\section*{Electron counting for ammonia fragments on Ga-polar GaN}

\textbf{Student:} Take the Ga-polar $c$-plane surface of wurtzite GaN with one nitrogen adatom in each $2\times2$ cell. The cell has four surface Ga atoms, and the adatom in a hollow binds three of them. Why should I leave the fourth Ga bond empty?

\textbf{Lecturer:} Count electrons. A Ga atom shares three valence electrons among four tetrahedral bonds, so each dangling bond holds $3/4$ of an electron. Write $n_i$ for coverages per surface Ga. I require every adsorbate bond and every nitrogen lone pair to hold two electrons.

A covalent bond between Ga and a fragment takes one electron from the fragment and one from the crystal. So H and NH$_2$ on top of a Ga atom take one electron each, NH in a bridge takes two and N in a hollow takes three. The crystal therefore supplies
\begin{equation}
S=n_{\mathrm H}+n_{\mathrm{NH_2}}+2n_{\mathrm{NH}}+3n_{\mathrm N}
\label{sum}
\end{equation}
electrons per surface Ga. With a neutral surface and all remaining Ga dangling bonds empty,
\begin{equation}
S=\frac34 .
\label{rule}
\end{equation}
One adatom per cell means $n_{\mathrm N}=1/4$ and $S=3/4$. Its three bonds use up the cell's three electrons, and none is left for the fourth Ga.

\textbf{Student:} Intact ammonia also forms a bond to Ga. Why is it missing from the sum?

\textbf{Lecturer:} Its lone pair supplies both electrons of that bond. It uses an empty site but takes no electron from the crystal, so its coverage $n_A$ enters the count of sites alone. The number of free Ga bonds per surface Ga is
\begin{equation}
u=1-S-n_A .
\end{equation}

\subsection*{When the coverage is off}

\textbf{Student:} Suppose I don't deposit enough nitrogen. Does the rule fail abruptly?

\textbf{Lecturer:} No. Let $f$, between 0 and 2, be the mean number of electrons in a free Ga bond, and let the bulk donate $\sigma$ electrons per surface Ga. Conservation gives
\begin{equation}
\frac34+\sigma=S+fu .
\label{balance}
\end{equation}
First set $\sigma=0$ and $n_A=0$, and call the shortfall $d=3/4-S\ge0$. Then $u=1/4+d$ and
\begin{equation}
f=\frac{4d}{1+4d}=4d-16d^2+\dots\qquad(d\to0).
\end{equation}
The clean surface has $d=3/4$ and $f=3/4$. The crossover lies at $d=1/4$, where the two terms of the denominator are equal and $f=1/2$.

\subsection*{When the bulk donates electrons}

\textbf{Student:} My layer is doped with donors. Their electrons can fall into the empty bonds, so why trust the rule at all?

\textbf{Lecturer:} Let us calculate how many do. The model has fully ionised donors of density $N$, Boltzmann statistics for bulk electrons, no holes, no polarisation charge and no field outside the solid. Surface charge is spread evenly. At flat bands the free-bond level lies an energy $E_0$ below the bulk Fermi level, and $E_0$ is held fixed when other parameters vary. The level takes two electrons without mutual repulsion.

Transferred electrons bend the bands upward by an energy $B$ at the surface. Let $q>0$ be the elementary charge and $\varepsilon$ the permittivity along $c$. Where the local bending is $b$, the charge density is $qN(1-e^{-b/kT})$. Multiplying Poisson's equation by the gradient of $b$ and integrating from the bulk, where $b$ and its gradient vanish, gives the surface field. Gauss's law then gives, with $A$ the area per surface Ga,
\begin{equation}
\sigma=\frac{A}{q}\sqrt{2\varepsilon N\left[B-kT\left(1-e^{-B/kT}\right)\right]} .
\label{sigma}
\end{equation}

\textbf{Student:} That leaves seven quantities to vary: $A$, $N$, $\varepsilon$, $q$, $kT$, $E_0$ and $u$.

\textbf{Lecturer:} Electrostatics contains $q$ and $\varepsilon$ through $q^2/\varepsilon$, an energy times a length. Lengths and energies then leave four groups:
\begin{equation}
t=\frac{kT}{E_0},\quad \Pi_1=NA^{3/2},\quad
\Pi_2=\frac{q^2}{\varepsilon E_0\sqrt A},\quad u .
\end{equation}
The equations combine three of them. At $S=3/4$ the balance (\ref{balance}) reads $\sigma=uf$. The level now lies at $B-E_0$ relative to the bulk Fermi level. With $x=B/E_0$,
\begin{equation}
r\sqrt{x-t\left(1-e^{-x/t}\right)}=\frac{1}{1+e^{(x-1)/t}}=\frac f2,
\label{master}
\end{equation}
\begin{equation}
r=\frac{A}{2uq}\sqrt{2\varepsilon NE_0}=\sqrt{\frac{\Pi_1}{2\Pi_2u^2}} .
\label{r}
\end{equation}
For $x>0$ the left side rises from zero and the right side falls towards zero, so there is one solution. It depends on $r$ and $t$.

\subsection*{Cold limit}

\textbf{Student:} What does $r$ tell me before I solve anything?

\textbf{Lecturer:} It compares the donor charge at bending $E_0$ with the capacity $2u$ of the free bonds. Let $t\to0$ at fixed $r<1$. The bond is partly filled, so its level must stay near the Fermi level. Put $x=1+ty$. To lowest order (\ref{master}) gives $e^y=1/r-1$. Inserting this $y$ under the root gives
\begin{equation}
x\simeq1+t\ln\frac{1-r}{r},\qquad
f\simeq2r\left[1+\frac t2\left(\ln\frac{1-r}{r}-1\right)\right].
\label{pinned}
\end{equation}
The leading filling scales as $A\sqrt{\varepsilon NE_0}/u$.

\textbf{Student:} The logarithm diverges for weak doping. Doesn't that ruin the expansion?

\textbf{Lecturer:} It sets its lower end, at $t\ln(1/r)\approx1$. For $f\ll1$ and $x\gg t$, drop the 1 beside the exponential in the occupation and the term $e^{-x/t}$ under the root. Squaring gives an equation solved by the Lambert function $W$, defined by $We^W=$ argument:
\begin{equation}
x\simeq t+\frac t2\,W\!\left(\frac{2e^{2/t-2}}{t\,r^2}\right),\qquad
f\simeq2e^{-(x-1)/t}.
\label{weak}
\end{equation}
When $t\ln(1/r)\gg1$, the leading term is $x\simeq t\ln(1/r)$. The bending grows while $f$ goes to zero, so weak doping restores the rule.

\textbf{Student:} And for $r>1$?

\textbf{Lecturer:} The bonds fill before the bending reaches $E_0$. Setting $f=2$ in (\ref{master}), with $x\gg t$ and $1-x\gg t$, gives
\begin{equation}
x\simeq\frac1{r^2}+t,\qquad
f\simeq2-2\exp\!\left(-\frac{1-r^{-2}-t}{t}\right).
\label{full}
\end{equation}
When $1/r^2$ falls to $t$, the bending becomes comparable with $kT$. Beyond that point, expand the root for $x\ll t$: the bracket becomes $x^2/(2t)$ and $x\simeq\sqrt{2t}/r$.

\textbf{Student:} Your two formulas for $x$ meet at $r=1$, but one has a diverging logarithm there.

\textbf{Lecturer:} So treat that point separately. Put $r=1$ and $x=1-ty$ with $y\gg1$ and $ty\ll1$. Expanding both sides of (\ref{master}) gives $e^{-y}=t(1+y)/2$, hence
\begin{equation}
x\simeq1+t-t\,W(2e/t),\qquad f\simeq2-t\,W(2e/t).
\label{cross}
\end{equation}
The cold regimes are:

\begin{center}
\begin{tabular}{lll}
Range & Bending $x$ & Filling $f$\\ \hline
$t\ln(1/r)\gg1$ & $t\ln(1/r)$ & tends to 0\\
$t\ln(1/r)\ll1$, $r<1$ & 1 & $2r$\\
$1<r\ll t^{-1/2}$ & $1/r^2$ & 2\\
$r\gg t^{-1/2}$ & $\sqrt{2t}/r$ & 2
\end{tabular}
\end{center}

\subsection*{Hot limit}

\textbf{Student:} You have kept $kT$ below $E_0$. What if I reverse that?

\textbf{Lecturer:} Put $x=tz$ and $\rho=r\sqrt t$. As $t\to\infty$ at fixed $\rho$,
\begin{equation}
\rho\sqrt{z-1+e^{-z}}=\frac1{1+e^z} .
\end{equation}
The energy $E_0$ has dropped out, since $\rho$ contains $\sqrt{kT}$ in its place. For $\rho\ll1$ the steps behind (\ref{weak}) give $z\simeq1+\frac12W(2e^{-2}/\rho^2)$ and $f\simeq2e^{-z}$. For $\rho\gg1$, the left side becomes $\rho z/\sqrt2$ and the right side tends to $1/2$, so
\begin{equation}
z\simeq\frac1{\sqrt2\,\rho},\qquad f\simeq1-\frac1{2\sqrt2\,\rho}.
\end{equation}
The crossover between the two is at $\rho$ of order one. The hot and cold limits are divided by $t=1$.

\subsection*{Numbers for the nitrogen-adatom surface}

\textbf{Student:} Now put in my surface, without ammonia.

\textbf{Lecturer:} Then $u=1/4$. Take 300 K and a donor density of 10¹⁷ cm$^{-3}$. The static relative permittivity along $c$ is 10.4 (300 K, Ioffe Institute). I assume an in-plane Ga spacing of 0.32 nm, which gives $A=\sqrt3\,a^2/2=$ 0.0887 nm$^2$ with $a$ that spacing, and I assume $E_0=$ 0.6 eV. These choices give $t=$ 0.0431 and $r=$ 0.00147.

Solving (\ref{master}) gives a bending of 0.766 eV and $f=$ 0.00327 electrons per free bond. The expansion (\ref{pinned}) gives $f=$ 0.00330. The donated charge is $\sigma=$ 8.18 × 10⁻⁴ electrons per surface Ga, to be compared with the $3/4$ of the rule. These are results of the model.

\textbf{Student:} How much doping would fill the bonds?

\textbf{Lecturer:} Setting $r=1$ and $u=1/4$ in (\ref{r}) gives the crossover density
\begin{equation}
N^*=\frac{q^2}{8\varepsilon E_0A^2},
\end{equation}
which is 4.61 × 10²² cm$^{-3}$ when the model is extrapolated with its premises unchanged. The temperature at which $t=1$ is, in the same sense, 6960 K.

\textbf{Student:} Then let me cover the free bonds with ammonia instead. It takes no electrons, so surely nothing changes?

\textbf{Lecturer:} The sum (\ref{sum}) doesn't change, but the capacity does. If a share $w$ of the formerly empty bonds remains free, $u=w/4$ and $r$ grows as $1/w$. At your doping, $r=1$ is reached when $w$ has fallen to 0.147 percent. At smaller $w$, where $1-r^{-2}\gg t$ and $r\ll t^{-1/2}$, (\ref{full}) applies and the remaining bonds are nearly full.

The filling changes mainly below $r=1$, the bending mainly above it, as the solutions of (\ref{master}) plotted against $r$ at fixed $t=$ 0.0431 show. At first the filled share $f/2$ climbs almost in proportion to $r$ while the bending stays close to $E_0$. Past the crossover the share levels off near 1 and the bending falls.

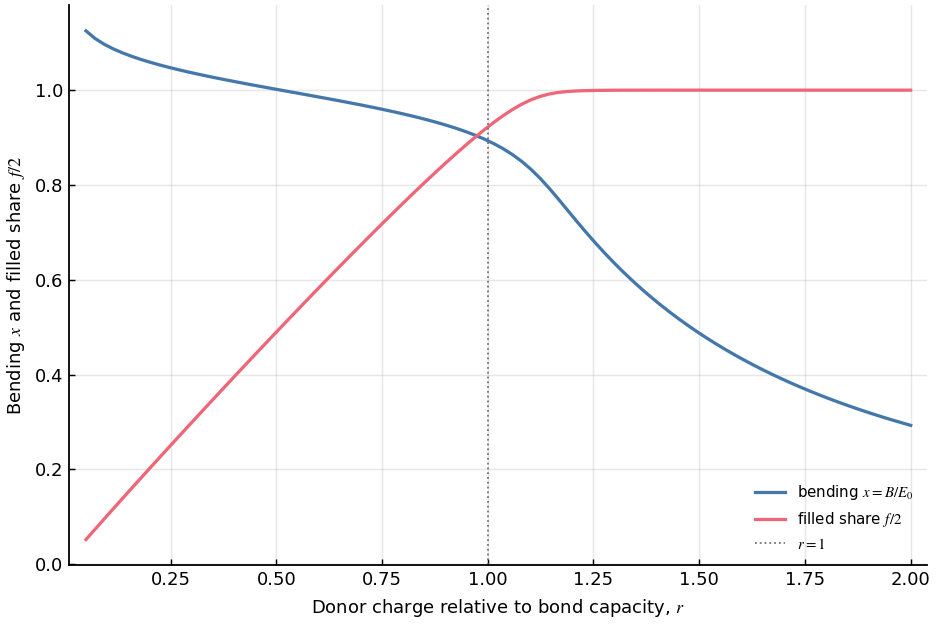

\textbf{Student:} One last attempt. I put H on that fourth Ga after all, and let the donors pay.

\textbf{Lecturer:} Now $S=1$ and $u=0$, so (\ref{balance}) demands $\sigma=1/4$. Let the bending equal the whole band gap of 3.44 eV (300 K, Wing 2021). Equation (\ref{sigma}) then requires 2.03 × 10²¹ cm$^{-3}$ donors, more than your layer has. In general, if the bulk donates $\sigma$ and all free Ga bonds are to stay empty, the rule becomes
\begin{equation}
n_{\mathrm H}+n_{\mathrm{NH_2}}+2n_{\mathrm{NH}}+3n_{\mathrm N}=\frac34+\sigma ,
\end{equation}
and it returns to $3/4$ as $\sigma\to0$.